# Elastic energy error of a fixed-volume supercell: the tetrahedral self-interstitial in silicon

## Problem

A periodic cubic supercell of silicon consists of $3\times3\times3$ conventional cells of the diamond structure, with 8 sites each, and so has $N=216$ lattice sites. One extra neutral silicon atom is placed on a tetrahedral interstitial site, and the relaxed defect is assumed to keep the symmetry of that site. Its relaxation volume $V_r$ is the volume of the defective cell at zero pressure minus that of the perfect cell.

| Quantity | Value | Origin |
|---|---|---|
| Elastic constant $C_{11}$ | 165.64 GPa | compiled value (Oses 2018) |
| Elastic constant $C_{12}$ | 63.94 GPa | compiled value (Oses 2018) |
| Elastic constant $C_{44}$ | 79.51 GPa | compiled value (Oses 2018) |
| Stress-free lattice parameter $a$ | 5.4 Å | assumed |
| Relaxation volume $V_r$ | 15 Å³ | assumed |

Since $a$ and $V_r$ are assumed, the pressures, strains and energies found below are those of a model defect.

**(a)** Find the pressure in the defective cell when it is held at the volume of the perfect cell, and the strain that removes this pressure.

**(b)** Find the difference $\Delta E$ between the formation energies at fixed volume and at zero pressure.

**(c)** Find the smallest supercell of $n\times n\times n$ conventional cells for which $\Delta E$ is below 5 meV.

**(d)** Treating the host as elastically isotropic, find the error of each of the two formation energies with respect to an isolated defect.

**(e)** Find the shift of the fixed-volume formation energy if both the perfect and the defective cell are built with a lattice parameter that is too large by 0.1 %.

## Solution

**Premises and signs.** Energies are static, and the atomic positions are relaxed at every strain of the cell. Elasticity is linear, and the defective cell has the elastic constants of the perfect crystal. The coupling of the defect to strain is linear and independent of cell size. Tensile stress and strain are positive, while pressure is positive in compression. The axes are the cube axes, and repeated indices are summed.

**What the two energies share.** Let $E_0$ be the energy of the stress-free perfect cell, of volume $V$, and $E_d(\varepsilon)$ that of the cell with $N+1$ atoms under a homogeneous strain $\varepsilon_{ij}$. The formation energy is

$$E_f(\varepsilon)=E_d(\varepsilon)-\frac{N+1}{N}E_0 . \tag{1}$$

The fixed-volume value $E_f^{\mathrm{fix}}$ is (1) at $\varepsilon=0$, and the zero-pressure value $E_f^{0}$ is its minimum over $\varepsilon$. The reference term is the same in both, so their difference is the energy that the defective cell releases when its boundaries are freed.

**Where the defect enters.** Under the premises, the expansion of (1) in strain is

$$E_f(\varepsilon)=E_f^{\mathrm{fix}}-P_{ij}\varepsilon_{ij}+\tfrac12V\,C_{ijkl}\,\varepsilon_{ij}\varepsilon_{kl}. \tag{2}$$

The perfect cell is stress-free and has no linear term. The linear term therefore belongs to the defect, and it defines the symmetric elastic dipole tensor $P_{ij}$, which has the unit of energy. The mean stress in the cell is the strain derivative of (2) divided by $V$:

$$\sigma_{ij}=C_{ijkl}\,\varepsilon_{kl}-\frac{P_{ij}}{V}.$$

### (a) Pressure and strain

**Why a tetrahedral defect counts as isotropic.** The dipole tensor is unchanged by the symmetry operations of the defect. A twofold rotation about $x$ reverses $P_{xy}$ and $P_{xz}$, and one about $y$ reverses $P_{yz}$, so the off-diagonal elements vanish. A threefold rotation about a body diagonal of the cube permutes the diagonal elements, so they are equal. Hence $P_{ij}=P\delta_{ij}$, and the linear term in (2) is $-P\theta$. Here $\theta=\varepsilon_{ii}$ is the dilatation, which in linear elasticity is the relative change of volume.

**Why the host need not be isotropic.** Write $\varepsilon_{ij}=\tfrac13\theta\,\delta_{ij}+e_{ij}$, with $e_{ij}$ traceless. The elastic energy density of a cubic crystal then separates into

$$\tfrac12B\theta^2+\tfrac12(C_{11}-C_{12})\left(e_{xx}^2+e_{yy}^2+e_{zz}^2\right)+2C_{44}\left(e_{xy}^2+e_{yz}^2+e_{xz}^2\right),$$

with the bulk modulus $B=(C_{11}+2C_{12})/3$. The data have $C_{11}>C_{12}$ and $C_{44}>0$, so any change of shape costs energy, and it gains none from the term $-P\theta$. The minimum thus has $e_{ij}=0$: the cell stays cubic, and (2) reduces to

$$E_f(\theta)=E_f^{\mathrm{fix}}-P\theta+\tfrac12BV\theta^2 . \tag{3}$$

**How the dipole fixes the relaxation volume.** The pressure follows from (3):

$$p(\theta)=-\frac1V\frac{dE_f}{d\theta}=\frac PV-B\theta .$$

It vanishes at $\theta_0=P/(BV)$. The volume gained is $V_r=V\theta_0=P/B$, which is independent of cell size. With $p_{\mathrm{fix}}$ the pressure at $\theta=0$,

$$P=BV_r,\qquad p_{\mathrm{fix}}=\frac{BV_r}{V},\qquad \theta_0=\frac{V_r}{V}. \tag{4}$$

**The numbers.** The volume per lattice site is $\Omega=a^3/8=19.68$ Å³, so $V=N\Omega=4252$ Å³. The bulk modulus is

$$B=\frac{C_{11}+2C_{12}}{3}=97.84\ \text{GPa}=0.6107\ \text{eV}/\text{Å}^3 .$$

The dipole is $P=9.16$ eV, and the pressure is

$$p_{\mathrm{fix}}=97.84\ \text{GPa}\times\frac{15\ \text{Å}^3}{4252\ \text{Å}^3}=0.345\ \text{GPa}.$$

It is removed by a dilatation $\theta_0=0.353$ %, that is, by lengthening each cell edge by $\theta_0/3=0.118$ %.

### (b) The energy difference

**The result.** At $\theta_0$ the linear term of (3) is $-BV_r^2/V$ and the quadratic term is $+\tfrac12BV_r^2/V$. Therefore

$$\boxed{\Delta E=E_f^{\mathrm{fix}}-E_f^{0}=\tfrac12\,\frac{BV_r^2}{V}} \tag{5}$$

and for the given cell

$$\Delta E=\tfrac12\,\frac{0.6107\ \text{eV}/\text{Å}^3\times\left(15\ \text{Å}^3\right)^2}{4252\ \text{Å}^3}=16.2\ \text{meV}.$$

Because $V_r$ enters squared, the fixed-volume energy is the higher one for a contracting defect as well as for an expanding one.

**Where the factor 1/2 comes from.** While the cell expands by $V_r$, its pressure falls linearly from $p_{\mathrm{fix}}$ to zero. The work done is the mean pressure times the volume change:

$$\Delta E=\tfrac12\,p_{\mathrm{fix}}V_r=\frac{p_{\mathrm{fix}}^2V}{2B}.$$

Given $B$, the energy and pressure of one fixed-volume cell thus determine both $V_r$ and $E_f^{0}$.

**Which volume belongs in (5).** The formation volume $V_f$ compares the defective cell with the same number of atoms in the perfect crystal:

$$V_f=(V+V_r)-(N+1)\Omega=V_r-\Omega=−4.68\ \text{Å}^3 .$$

It is negative here, although the cell expands. The term $-\Omega$ accounts for the atom taken from the reference crystal and causes no strain in the supercell. Putting $V_f$ in place of $V_r$ in (5) would give 1.57 meV instead of 16.2 meV.

### (c) Dependence on cell size

**Why the power is $1/N$.** By (4), the strain $\theta_0$ falls as $1/N$. The stored energy density $\tfrac12B\theta_0^2$ then falls as $1/N^2$, while the volume that holds it grows as $N$. With $V=N\Omega$,

$$\Delta E=\frac KN,\qquad K=\tfrac12\,\frac{BV_r^2}{\Omega}=3.49\ \text{eV}. \tag{6}$$

Here $N$ counts the lattice sites, without the interstitial. Doubling the cell edge divides $\Delta E$ by 8.

**The cell required.** The condition $\Delta E<5$ meV means $N>698$. The cubic cells have $N=8n^3$. For $n=4$, with 512 sites, the difference is still 6.82 meV. The smallest cell that meets the condition has $n=5$ and 1000 sites, with $\Delta E=3.49$ meV.

### (d) Errors with respect to the isolated defect

**Why (5) does not yet give the error.** Both energies in (5) belong to a periodic array of defects. The energy of an isolated defect, $E_f^{\infty}$, is their common limit as $V\to\infty$. Locating this limit requires the inhomogeneous strain within the cell, whose energy is contained in the constant $E_f^{\mathrm{fix}}$ of (3).

**Further premises.** The host is now an isotropic continuum with the same $B$ and an assumed shear modulus equal to the Voigt average,

$$G=\frac{C_{11}-C_{12}+3C_{44}}{5}=68.05\ \text{GPa}.$$

The dipole is spread over a core with a fixed, smooth profile $g(\mathbf r)$. The profile integrates to 1 and vanishes outside a sphere that fits inside the cell. The formation energy is a constant core energy plus the minimum of

$$U=\int_{\text{cell}}\left[\tfrac12B(\nabla\cdot\mathbf u)^2+G\,\tilde u_{ij}\tilde u_{ij}-Pg\,\nabla\cdot\mathbf u\right]d^3r ,$$

where $\mathbf u$ is the displacement and $\tilde u_{ij}$ is the traceless part of the local strain.

**Separating the homogeneous strain.** Put $\mathbf u=\tfrac13\theta\,\mathbf r+\mathbf v$, with $\mathbf v$ periodic, and let $\phi=\nabla\cdot\mathbf v$. Derivatives of a periodic field have zero mean, so the cross term between $\theta$ and $\phi$ drops out. Integration by parts, which leaves no boundary terms for periodic fields, gives

$$\int_{\text{cell}}\tilde u_{ij}\tilde u_{ij}\,d^3r=\int_{\text{cell}}\left[\tfrac23\phi^2+\tfrac12|\nabla\times\mathbf v|^2\right]d^3r .$$

With the longitudinal modulus $M=B+\tfrac43G$, the energy becomes

$$U=\tfrac12BV\theta^2-P\theta+\int_{\text{cell}}\left[\tfrac12M\phi^2+\tfrac12G\,|\nabla\times\mathbf v|^2-Pg\,\phi\right]d^3r . \tag{7}$$

The first two terms reproduce the strain dependence in (3). A homogeneous dilatation is resisted by $B$, whereas a periodic one carries shear with it and is resisted by $M$.

**Where the cell size enters.** The curl term in (7) is non-negative and does not couple to the defect, so the minimum has $\nabla\times\mathbf v=0$. Any periodic $\phi$ of zero mean can be realised by such a field, through Poisson's equation for its potential. The zero mean also allows $g$ to be replaced by $g-1/V$ in (7). Completing the square gives

$$\phi=\frac PM\left(g-\frac1V\right),$$

which has the required zero mean. The integral in (7) then takes the value

$$-\frac{P^2}{2M}\int_{\text{cell}}\left(g-\frac1V\right)^2d^3r=-\frac{P^2}{2M}\int g^2\,d^3r+\frac{P^2}{2MV}.$$

The first term on the right depends on the core profile but not on $V$, so it is part of $E_f^{\infty}$. The second depends on $V$ but not on the profile, and it is the error of the fixed-volume cell.

**The two errors.** Using $P=BV_r$ for the first error and subtracting (5) for the second,

$$E_f^{\mathrm{fix}}-E_f^{\infty}=\frac BM\,\Delta E,\qquad E_f^{0}-E_f^{\infty}=-\frac{4G}{3M}\,\Delta E . \tag{8}$$

The isolated defect lies between the two results. With $M=188.6$ GPa, the weights are $B/M=0.519$ and $4G/(3M)=0.481$. In the given cell, the fixed-volume energy is too high by 8.38 meV and the zero-pressure energy is too low by 7.77 meV. Releasing the pressure thus reverses the sign of the error and leaves the fraction $4G/(3B)=0.927$ of its magnitude.

Equations (4), (6) and (8) give, for the model:

| $N$ | $p_{\mathrm{fix}}$ (GPa) | $\Delta E$ (meV) | $E_f^{\mathrm{fix}}-E_f^{\infty}$ (meV) | $E_f^{0}-E_f^{\infty}$ (meV) |
|---|---|---|---|---|
| 64 | 1.17 | 54.5 | 28.3 | −26.2 |
| 216 | 0.345 | 16.2 | 8.38 | −7.77 |
| 512 | 0.146 | 6.82 | 3.54 | −3.28 |
| 1000 | 0.0746 | 3.49 | 1.81 | −1.68 |

**Why the signs are opposite.** The local dilatation is $\theta+\phi=Pg/M+\delta$, where $\delta=\theta-P/(MV)$ is a uniform background that vanishes for the isolated defect. At fixed volume $\delta=-(B/M)\theta_0$, so the expanding defect sits in a compressed host. At zero pressure $\delta=4G\theta_0/(3M)$, so it sits in a dilated host. In both cases the error in (8) equals $-P\delta/2$.

Does releasing the pressure bring the formation energy closer to that of the isolated defect? The plot shows the two errors (8) and their difference $\Delta E$ against $N$, for the isotropic host with $a=5.4$ Å and $V_r=15$ Å³. The errors have opposite signs and nearly equal magnitudes at every cell size, so releasing the pressure gains little in this model, whereas a larger cell reduces both as $1/N$.

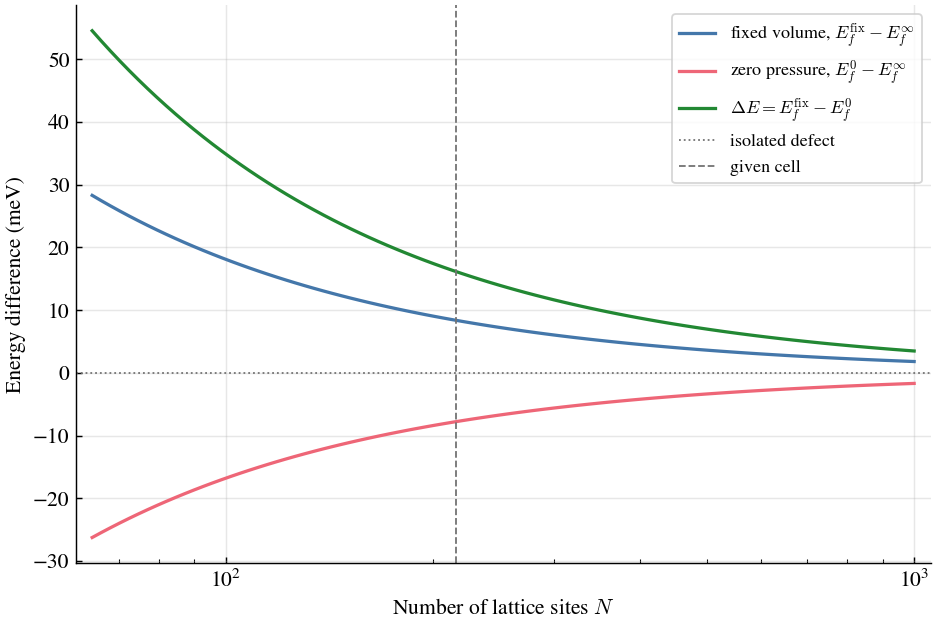

**Removing the error.** The two errors cancel in the weighted mean

$$E_f^{\infty}=\frac{4G}{3M}\,E_f^{\mathrm{fix}}+\frac BM\,E_f^{0}.$$

This relation and (8) rest on the isotropic host assumed in this part, whereas (5) was derived for the cubic crystal.

### (e) A cell built at the wrong lattice parameter

**A shift that a larger cell does not reduce.** A relative excess $\Delta a/a$ of the lattice parameter imposes the dilatation $\theta_m=3\Delta a/a=0.300$ % on both cells. The energy of the defective cell changes as in (3). That of the perfect cell rises by $\tfrac12BV\theta_m^2$, and it enters (1) with the factor $(N+1)/N$. The formation energy therefore shifts by

$$-P\theta_m+\tfrac12BV\theta_m^2-\frac{N+1}{N}\,\tfrac12BV\theta_m^2=-BV_r\theta_m-\tfrac12B\Omega\,\theta_m^2 .$$

The linear term is −27.5 meV and the quadratic term is −0.054 meV. Neither contains $N$. Their sum, −27.5 meV, is larger in magnitude than the $\Delta E$ of the given cell. Since $\Delta E=\tfrac12P\theta_0$, the linear term is smaller in magnitude than $\Delta E$ when $|\Delta a/a|<\theta_0/6$, which for the 216-site cell is 0.0588 %.